## Nuclear spin entropy of D₂ and the equality of even and odd rotational sums

For a gas that contains deuterium as its one isotope, the isotope-mixing term is zero, and the relation between absolute and practical molar entropy reads

$$S_{\rm abs}=S_{\rm pr}+R\ln 9 ,\qquad 9=(2I+1)^2,\quad I=1 .$$

The assumption examined here is that the temperature is high enough for the even and the odd rotational levels to contribute equally to the partition function.

**Premises and conventions.** The molecule is a rigid rotor with levels $k\theta J(J+1)$, uncoupled from the other motions, and $t=\theta/T$. The nuclei are bosons, the electronic and vibrational states are symmetric under exchange of the nuclei, and the even-$J$ and odd-$J$ species are in mutual equilibrium. Define

$$B(t)=\sum_{J\ge0}(2J+1)e^{-tJ(J+1)},\qquad A(t)=\sum_{J\ge0}(-1)^J(2J+1)e^{-tJ(J+1)} .$$

The practical entropy $S_{\rm pr}$ is the entropy computed with the rotational factor $q_{\rm pr}=B/2$. It contains the symmetry number 2 and no nuclear spin factor.

### Where the assumption enters

Two spins with $I=1$ have 9 product states. Three of these are unchanged by exchange, and the other six form three pairs. Each pair gives one symmetric and one antisymmetric combination, so there are 6 symmetric and 3 antisymmetric spin states. Exchange multiplies the rotational state by $(-1)^J$, and the total state must be symmetric. Even $J$ therefore carries weight 6 and odd $J$ weight 3.

The even and odd sums are $(B+A)/2$ and $(B-A)/2$, which gives

$$q=6\,\frac{B+A}{2}+3\,\frac{B-A}{2}=9\,q_{\rm pr}\,(1+x),\qquad x=\frac{A}{3B}.$$

Setting the two sums equal means setting $A=0$. Then $q=9q_{\rm pr}$, and the factor 9 adds $R\ln 9$ to the entropy. Without this step, the relation $S=R\,[\ln q+T\,d\ln q/dT]$ for the rotational and spin part leaves the additional term

$$\delta S\equiv S_{\rm abs}-S_{\rm pr}-R\ln 9=R\left[\ln(1+x)-t\,\frac{d}{dt}\ln(1+x)\right].$$

### The first correction

**The alternating sum.** Since $J(J+1)=(J+\tfrac12)^2-\tfrac14$, and since the summand below is unchanged by $J\to-J-1$, the sum extends to all integers:

$$A=e^{t/4}\sum_{J=-\infty}^{\infty}(-1)^J\left(J+\tfrac12\right)e^{-t(J+1/2)^2}.$$

Write $(-1)^J=e^{i\pi J}$ and apply Poisson's summation formula. With $u=J+\tfrac12$ as a continuous variable, the sum becomes a sum over all odd multiples $\omega$ of $\pi$, with the terms

$$e^{i\omega/2}\int_{-\infty}^{\infty}u\,e^{-tu^2-i\omega u}\,du
=\frac{\omega\sin(\omega/2)}{2t}\sqrt{\frac{\pi}{t}}\;e^{-\omega^2/4t}.$$

Here $e^{i\omega/2}=i\sin(\omega/2)$ was used, which holds for odd multiples of $\pi$. Adding the equal terms for $\omega=\pm(2n+1)\pi$ gives

$$A=e^{t/4}\left(\frac{\pi}{t}\right)^{3/2}\sum_{n\ge0}(-1)^n(2n+1)\,e^{-(2n+1)^2\pi^2/4t}.$$

For small $t$ the term $n=0$ leads, because the next one is smaller by the factor $3e^{-2\pi^2/t}$. The difference between the even and odd sums thus vanishes faster than any power of $t$ as $t\to0$.

**The full sum.** Let $f(J)=(2J+1)e^{-tJ(J+1)}$. The Euler–Maclaurin formula gives

$$B=\int_0^\infty f\,dJ+\frac{f(0)}2-\frac{f'(0)}{12}+\dots=\frac1t+\frac12-\frac{2-t}{12}+\dots=\frac1t+\frac13+O(t).$$

Consequently $e^{t/4}/(tB)=1-t/12+O(t^2)$, and

$$x=\frac{\pi^{3/2}}{3\sqrt t}\,e^{-\pi^2/4t}\left[1-\frac{t}{12}+O(t^2)\right].$$

**The entropy.** To first order in $x$, $\delta S=R\,(x-t\,dx/dt)$. For the prefactor $t^{-1/2}e^{-\pi^2/4t}$, the operation $1-t\,d/dt$ produces the factor $\tfrac32-\pi^2/4t$. Multiplying this by $1-t/12$ adds the constant $\pi^2/48$; the derivative of $1-t/12$ contributes at order $t$. The result is

$$\boxed{\;\delta S\simeq-R\,\frac{\pi^{3/2}}{3\sqrt t}\,e^{-\pi^2/4t}\left[\frac{\pi^2}{4t}-\frac32-\frac{\pi^2}{48}\right],\qquad t=\frac{\theta}{T}\ll1\;}$$

with terms of order $t$ dropped in the bracket. The correction is negative in this limit: $x$ is positive, but $\ln(1+x)$ falls so steeply with rising temperature that its derivative outweighs it.

### Size of the correction for D₂

Take a model of D₂ with an assumed rotational temperature $\theta=$ 40 K. The spin term is $R\ln 9=$ 18.27 J/(mol K). The table compares the boxed formula with the expression for $\delta S$ evaluated from the sums $A$ and $B$. Entropies are in J/(mol K).

| $T$ / K | $t$ | $\delta S$, boxed formula | $\delta S$, from the sums | $\lvert\delta S\rvert/(R\ln 9)$, from the sums |
|---:|---:|---:|---:|---:|
| 60 | 0.667 | −0.931 | −0.878 | 0.0480 |
| 100 | 0.400 | −0.228 | −0.227 | 0.0124 |
| 150 | 0.267 | −0.0216 | −0.0216 | 0.00118 |
| 300 | 0.133 | −6.52 × 10⁻⁶ | −6.52 × 10⁻⁶ | 3.57 × 10⁻⁷ |

At 300 K the correction is less than one millionth of the spin term. At 100 K it is 1.2 percent of that term.

**The opposite limit.** As $T\to0$ the level $J=0$ alone remains, so $A=B=1$ and $x=\tfrac13$. The correction then tends to $R\ln(4/3)$, which is positive. The same value follows from counting: the absolute rotational and spin entropy tends to $R\ln 6$, while the factor $q_{\rm pr}=\tfrac12$ gives $-R\ln2$, and

$$R\ln 6-(-R\ln 2)-R\ln 9=R\ln\tfrac43 .$$

Between the two limits $\delta S$ changes sign. In the model it has a zero at $T=$ 29.3 K, where the boxed formula's premise $t\ll1$ no longer holds, since $t=$ 1.36 there.

With rising temperature the correction from the sums leaves its plateau at $R\ln(4/3)$, changes sign, passes through a minimum and approaches zero from below. The boxed formula merges with it on the high-temperature side but overshoots the plateau at low temperature. Both curves show $\delta S$ against $T$ for the model with $\theta=$ 40 K.

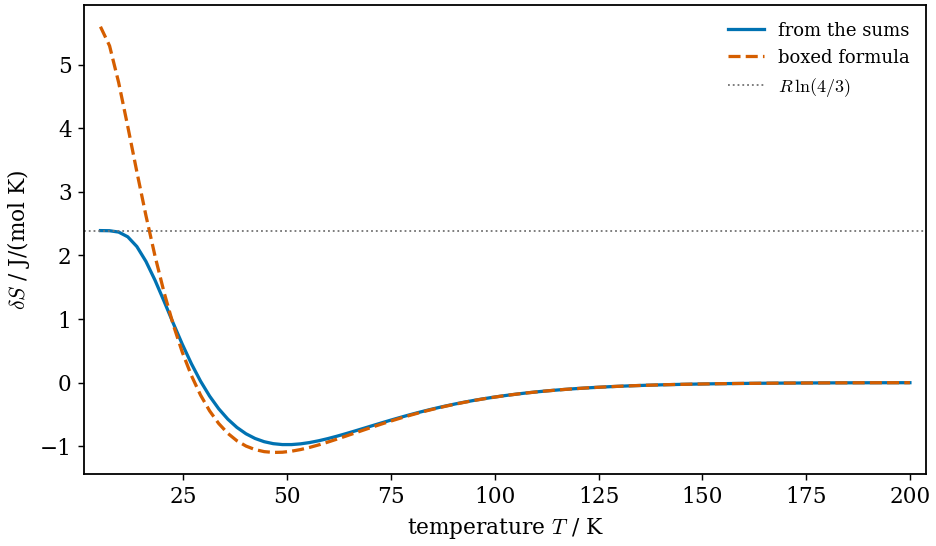

### Consequence for chemical equilibrium

In the dissociation $\mathrm{D_2\rightleftharpoons 2\,D}$, each free atom carries a nuclear spin factor 3. The equilibrium constant contains $q_{\rm D}^2/q_{\rm D_2}$, so that

$$\frac{K}{K_{\rm pr}}=\frac{3^2}{9(1+x)}=\frac1{1+x},$$

where $K_{\rm pr}$ is formed from the practical partition functions. The factors 9 cancel at every temperature, since they count the spin states of the same two nuclei on both sides. The factor $1+x$ belongs to the exchange symmetry of the molecule and has no counterpart in the separated atoms, so it remains. In the model it lowers $K$ by 0.59 percent at 100 K. Complete cancellation of nuclear spin from this reaction, $K=K_{\rm pr}$, therefore requires $x=0$, that is, equal even and odd rotational sums.